# Crossover temperature for hydrogen tunnelling with surface friction

A hydrogen or deuterium adatom on Ni(100) moves by hops between neighbouring binding sites. The problems below derive the temperature at which thermally activated hopping gives way to tunnelling when the surface exerts friction, and then compare D with H.

**Premises and conventions**

- One coordinate $q$ describes the hop. The potential is $V(q)=V_0\cos^2(\pi q/a)$, with the barrier top at $q=0$, the binding sites at $q=\pm a/2$ and the hop length $a$. It is the same for both isotopes.
- The surface is a set of harmonic oscillators coupled linearly to $q$. The couplings are the same for both isotopes. $V(q)$ is the energy after the oscillators have relaxed to the adatom at $q$.
- Friction is defined by the force $-\eta\dot q$. The friction rate is $g=\eta/m$, so that the equation of motion reads $m\ddot q+mg\dot q+V'(q)=0$.
- The hopping rate is semiclassical: a prefactor times $e^{-S/\hbar}$. Here $S$ is the imaginary-time action of a stationary path that is periodic over $\hbar\beta$, with $\beta=1/(k_BT)$, and that has one unstable direction, meaning one independent variation that lowers the action to second order.
- Hopping is called thermally activated when this path rests at the barrier top, and tunnelling when the path varies with imaginary time.

## Problem 1: The barrier frequency of each isotope

Find the angular frequency $\omega_b$ that describes the curvature of the barrier top. Evaluate it for H and D with an assumed barrier of 0.15 eV and an assumed hop length of 0.25 nm.

**Solution.** Since $\cos^2 u=\tfrac12(1+\cos 2u)$, the second derivative of the potential is

$$V''(q)=-\frac{2\pi^2V_0}{a^2}\cos\frac{2\pi q}{a}.$$

At the top it equals $-K$ with $K=2\pi^2V_0/a^2$. Close to the top, therefore,

$$V(q)\approx V_0-\tfrac12Kq^2=V_0-\tfrac12m\omega_b^2q^2,\qquad \omega_b=\sqrt{\frac Km}=\frac{\pi}{a}\sqrt{\frac{2V_0}{m}}.$$

The stiffness $K$ belongs to the potential and is common to both isotopes. The mass enters through $m^{-1/2}$. With masses of 1.008 amu and 2.014 amu, the model gives

- H: $\omega_b=$ 6.73 × 10¹³ s$^{-1}$
- D: $\omega_b=$ 4.76 × 10¹³ s$^{-1}$

## Problem 2: Leaving the barrier top while coupled to the surface

Let oscillator $j$ have mass $m_j$, frequency $\omega_j$, coordinate $x_j$ and coupling $c_j$. Its potential energy is

$$\tfrac12m_j\omega_j^2\left(x_j-\frac{c_jq}{m_j\omega_j^2}\right)^2.$$

Find the rate $\lambda$ at which a small displacement from the barrier top grows as $e^{\lambda t}$.

**Solution.** The energy above vanishes when the oscillator has relaxed to the adatom, as the convention for $V$ requires. The equations of motion near the top are

$$m\ddot q=Kq+\sum_jc_j\left(x_j-\frac{c_jq}{m_j\omega_j^2}\right),\qquad m_j\ddot x_j=-m_j\omega_j^2x_j+c_jq.$$

Let all coordinates grow as $e^{\lambda t}$. The second equation gives

$$x_j=\frac{c_jq}{m_j(\lambda^2+\omega_j^2)}.$$

The oscillator lags behind its relaxed position by

$$x_j-\frac{c_jq}{m_j\omega_j^2}=-\frac{c_jq}{m_j\omega_j^2}\,\frac{\lambda^2}{\lambda^2+\omega_j^2}.$$

Insert this lag in the first equation and divide by $q$:

$$m\lambda^2+F(\lambda)=K,\qquad F(\lambda)=\sum_j\frac{c_j^2}{m_j\omega_j^2}\,\frac{\lambda^2}{\lambda^2+\omega_j^2}.$$

For $\lambda>0$ the left side rises steadily from zero without bound, because each term rises with $\lambda$. There is therefore one positive growth rate. The lag of the oscillators exerts the force $-F(\lambda)q$ on the adatom.

## Problem 3: Ohmic friction

Describe the oscillators by the spectral density

$$J(\omega)=\frac\pi2\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\omega-\omega_j).$$

Show that $J(\omega)=\eta\omega$ gives the friction force $-\eta\dot q$, and find $\lambda$. Then find $F$ when the same density ends at a cutoff $\omega_c$.

**Solution.** The sum in $F$ becomes an integral:

$$F(\lambda)=\frac2\pi\int_0^\infty\frac{J(\omega)}{\omega}\,\frac{\lambda^2}{\lambda^2+\omega^2}\,d\omega.$$

For $J=\eta\omega$ the remaining integral is $\int_0^\infty\lambda^2/(\lambda^2+\omega^2)\,d\omega=\pi\lambda/2$, so

$$F(\lambda)=\eta\lambda.$$

The force that the lag of the oscillators exerts on the adatom is $-F(\lambda)q=-\eta\lambda q$. Because $\dot q=\lambda q$ in this motion, it equals $-\eta\dot q$, which is the friction force of the convention.

Divide $m\lambda^2+\eta\lambda=K$ by $m$ to obtain $\lambda^2+g\lambda-\omega_b^2=0$. The positive root is

$$\lambda=\sqrt{\omega_b^2+\frac{g^2}{4}}-\frac g2.$$

With $g=0$ it reduces to $\omega_b$. With $g>0$ it is smaller, since $\lambda^2=\omega_b^2-g\lambda<\omega_b^2$.

If the density ends at $\omega_c$, the integral stops there:

$$F_c(\lambda)=\frac{2\eta}{\pi}\,\lambda\arctan\frac{\omega_c}{\lambda}.$$

The arctangent is smaller than $\pi/2$, so $F_c(\lambda)<\eta\lambda$. For a displacement that grows as $e^{\lambda t}$ from the barrier top, a surface whose oscillators end at a finite frequency therefore holds the adatom back less than an ohmic one with the same $\eta$.

## Problem 4: The action of paths near the barrier top

In imaginary time $\tau$ the action is the integral of kinetic plus potential energy over one period $\hbar\beta$. Expand it to second order for periodic paths near the barrier top, with the oscillators eliminated.

**Solution.** Write the path as a Fourier series:

$$q(\tau)=\sum_{n=-\infty}^{\infty}q_ne^{i\nu_n\tau},\qquad \nu_n=\frac{2\pi nk_BT}{\hbar},\qquad q_{-n}=q_n^*.$$

The kinetic and barrier terms of the adatom contribute $\tfrac12\hbar\beta(m\nu_n^2-K)|q_n|^2$ for each $n$.

Oscillator $j$, with Fourier amplitude $x$, contributes

$$\frac{\hbar\beta}{2}\left[m_j\nu_n^2|x|^2+m_j\omega_j^2\left|x-\frac{c_jq_n}{m_j\omega_j^2}\right|^2\right].$$

This is quadratic in $x$. Integrating over $x$ puts the expression at its minimum and adds a factor that doesn't depend on $q_n$. The minimum lies at $x=c_jq_n/[m_j(\nu_n^2+\omega_j^2)]$. Its value is

$$\frac{\hbar\beta}{2}\,\frac{c_j^2}{m_j\omega_j^2}\,\frac{\nu_n^2}{\nu_n^2+\omega_j^2}\,|q_n|^2.$$

The sum over $j$ is the function $F$ of Problem 2, now taken at $|\nu_n|$. The action is therefore

$$S=\hbar\beta V_0+\frac{\hbar\beta}{2}\sum_n\Lambda_n|q_n|^2,\qquad \Lambda_n=m\nu_n^2+F(|\nu_n|)-K.$$

The condition $\Lambda_n=0$ has the same form as the growth condition of Problem 2. The motion that leaves the barrier in real time and the stability of paths in imaginary time are governed by one function.

## Problem 5: The crossover temperature

Find the temperature range in which the path resting at the barrier top has one unstable direction. Deduce the crossover temperature for ohmic friction.

**Solution.** The constant displacement has $\nu_0=0$ and $F(0)=0$, so $\Lambda_0=-K<0$. This is one unstable direction at every temperature. It corresponds to sliding the whole path down one side of the barrier.

For $n\neq0$, $\Lambda_n$ rises with $|n|$. The first to change sign on cooling are therefore $\Lambda_1$ and $\Lambda_{-1}$. By Problem 2, $m\nu^2+F(\nu)$ equals $K$ at $\nu=\lambda$ and exceeds it for larger $\nu$. Hence:

- If $\nu_1>\lambda$, all $\Lambda_n$ with $n\ne0$ are positive. The resting path has one unstable direction, its action is $S=\hbar\beta V_0$, and the rate carries the Arrhenius factor $e^{-V_0/(k_BT)}$.
- If $\nu_1<\lambda$, the cosine and the sine of the first harmonic also lower the action. The resting path has at least three unstable directions and no longer qualifies as the path that sets the rate.

The boundary is $\nu_1=\lambda$, that is $2\pi k_BT_c/\hbar=\lambda$. With the growth rate of Problem 3,

$$\boxed{T_c=\frac{\hbar}{2\pi k_B}\left[\sqrt{\omega_b^2+\frac{g^2}{4}}-\frac g2\right]}$$

Friction lowers $T_c$, because it lowers $\lambda$. The barrier height enters through the curvature of the top.

## Problem 6: The path that takes over

Show that just below $T_c$ a path that varies with imaginary time sets the rate, and find its exponent for ohmic friction.

**Solution.** Try $q(\tau)=A\cos\nu_1\tau$. Its Fourier amplitudes are $q_{\pm1}=A/2$, so the kinetic and friction terms give $\tfrac14(m\nu_1^2+\eta\nu_1)A^2$ per unit of imaginary time. The mean of the potential over one period is

$$\frac{V_0}{2}\left[1+J_0(z)\right],\qquad z=\frac{2\pi A}{a},$$

where $J_0$ is the Bessel function. Define $r=(\nu_1^2+g\nu_1)/\omega_b^2$, which equals 1 at $T_c$ and is smaller below it. With $K=2\pi^2V_0/a^2$,

$$\frac{S}{\hbar\beta V_0}=\frac{1+J_0(z)}{2}+\frac{rz^2}{8}=1-\frac{(1-r)z^2}{8}+\frac{z^4}{128}+O(z^6).$$

For $r<1$ the smallest value lies at $z^2=8(1-r)$ to leading order. There

$$\frac S\hbar=\frac{V_0}{k_BT}\left[1-\frac{(1-r)^2}{2}\right].$$

The potential is even in $q$, so the next harmonic that this path drives is the third. Its amplitude is of order $A^3$ and changes the action at order $A^6$, which leaves the result intact at this order.

Now count the unstable directions. A change of amplitude raises the action, and a shift of the path in $\tau$ leaves it unchanged. Close to $T_c$ the constant displacement still lowers the action and the higher harmonics still raise it, by continuity. One unstable direction remains, so this path sets the rate. Its action lies below $\hbar\beta V_0$, so the factor $e^{-S/\hbar}$ is larger than the Arrhenius factor. The hop is tunnelling in the sense defined above.

Expanding $r$ about $T_c$, with $\lambda^2+g\lambda=\omega_b^2$, gives

$$1-r\approx\left(1+\frac{\lambda^2}{\omega_b^2}\right)\left(1-\frac{T}{T_c}\right).$$

The reduction of the exponent grows as the square of $T_c-T$. The exponent and its slope are thus continuous at $T_c$, and an Arrhenius plot of $e^{-S/\hbar}$ bends there without a kink.

## Problem 7: What the isotope changes

Both isotopes share $K$ and $\eta$. Show that for finite friction

$$\sqrt{\frac{m_H}{m_D}}<\frac{T_c^{D}}{T_c^{H}}<1.$$

**Solution.** Since $T_c$ is proportional to $\lambda$, follow $\lambda$ as the mass changes. Differentiate $m\lambda^2+\eta\lambda=K$ with respect to $m$ at fixed $K$ and $\eta$:

$$\lambda^2+(2m\lambda+\eta)\frac{d\lambda}{dm}=0
\quad\Rightarrow\quad
\frac{d\ln\lambda}{d\ln m}=-\frac{m\lambda}{2m\lambda+\eta}=-\frac{1}{2+g/\lambda}.$$

For $\eta>0$ this slope lies between $-\tfrac12$ and 0. Integration from $m_H$ to $m_D$ gives the two bounds.

The lower bound is reached without friction, where $T_c\propto\omega_b\propto m^{-1/2}$. The upper bound is approached for strong friction. There $\lambda\to\omega_b^2/g=K/\eta$, and the mass cancels.

The friction rate must be converted between the isotopes. Equal $\eta$ means

$$g_D=\frac{m_H}{m_D}\,g_H.$$

## Problem 8: D on Ni(100) compared with H

Use the barrier and hop length of Problem 1 for a model adatom on Ni(100), with an assumed friction rate of 10¹³ s$^{-1}$ for H.

(a) Find $T_c$ for both isotopes.
(b) State how each isotope hops at 65 K.
(c) Suppose that the friction comes from nickel phonons alone, with $J=\eta\omega$ up to the Debye frequency of the bulk metal. Find the new crossover temperatures.

**Solution (a).** The friction rate of D follows from equal $\eta$ and is 5.00 × 10¹² s$^{-1}$. The boxed formula gives the third column of the table. The second column has $g=0$, and the last belongs to part (c).

| Adatom | $T_c$ without friction (K) | $T_c$ with ohmic friction (K) | $T_c$ with phonon cutoff (K) |
|---|---|---|---|
| H | 81.9 | 76.0 | 79.1 |
| D | 57.9 | 55.0 | 56.2 |

With ohmic friction the ratio $T_c^D/T_c^H$ is 0.723. It lies between the bounds of Problem 7, the lower of which is 0.707. Using the friction rate of H for D as well would give a ratio of 0.686. That is below the lower bound and exposes the error.

**Solution (b).** The temperature of 65 K lies between the two ohmic crossover temperatures. In this model D hops by thermal activation, while H tunnels.

The crossover temperatures of H and D fall and draw together as friction grows, plotted here against the friction rate $g_H$ of H for ohmic friction with equal $\eta$ for both isotopes, a barrier of 0.15 eV and a hop length of 0.25 nm. The horizontal line at 65 K runs between the two curves at weak friction. It lies above both once $g_H$ exceeds 3.1 × 10¹³ s$^{-1}$, and H then hops by thermal activation too.

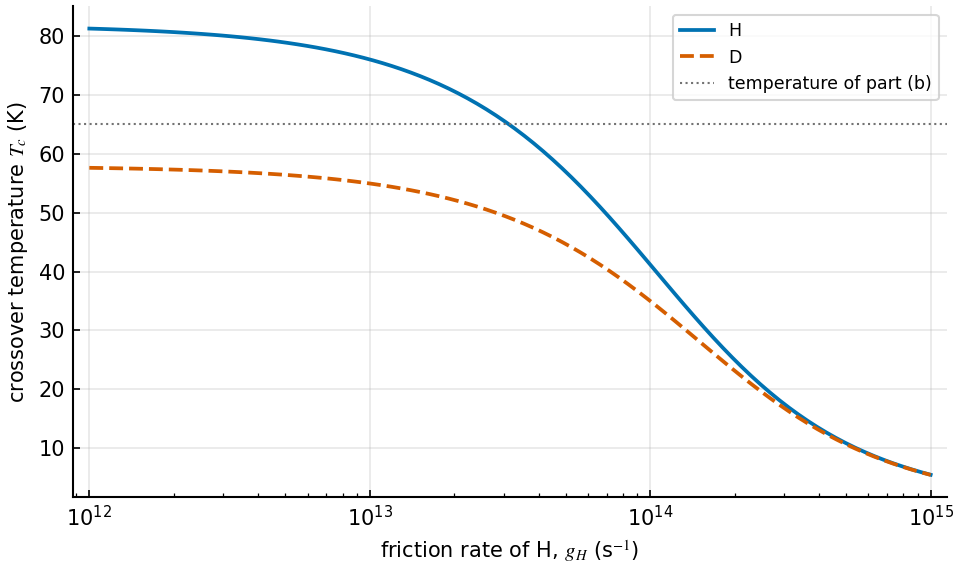

For D the exponent is $V_0/(k_BT)=$ 26.8. For H, take the path $A\cos\nu_1\tau$ of Problem 6 and minimise the full expression with $J_0(z)$ over the amplitude. At this temperature $r=$ 0.748, and the minimum gives $S/\hbar=$ 25.9. In this one-harmonic approximation the factor $e^{-S/\hbar}$ of H exceeds that of D by a factor of 2.46. The prefactors of the two rates are not part of this comparison.

**Solution (c).** The compiled Debye temperature of bulk nickel is 450 K (Wikipedia). It sets the cutoff

$$\omega_c=\frac{k_B\theta_D}{\hbar},$$

which is 5.89 × 10¹³ s$^{-1}$. Problem 5 places the crossover at $\nu_1=\lambda$ for any set of oscillators, so the growth condition with $F_c$ applies:

$$\lambda^2+\frac{2g}{\pi}\,\lambda\arctan\frac{\omega_c}{\lambda}=\omega_b^2,\qquad T_c=\frac{\hbar\lambda}{2\pi k_B}.$$

Solving numerically for $\lambda$ gives the last column of the table. Each value lies between the frictionless and the ohmic one, because $0<F_c(\lambda)<\eta\lambda$. At 65 K the assignment of part (b) stays the same: D is thermally activated and H tunnels.

The temperatures belong to the model with its assumed barrier, hop length and friction. The order of the isotopes follows from the shared $K$ and $\eta$: for finite ohmic friction, H has the higher crossover temperature. On cooling it is the first to leave the Arrhenius law.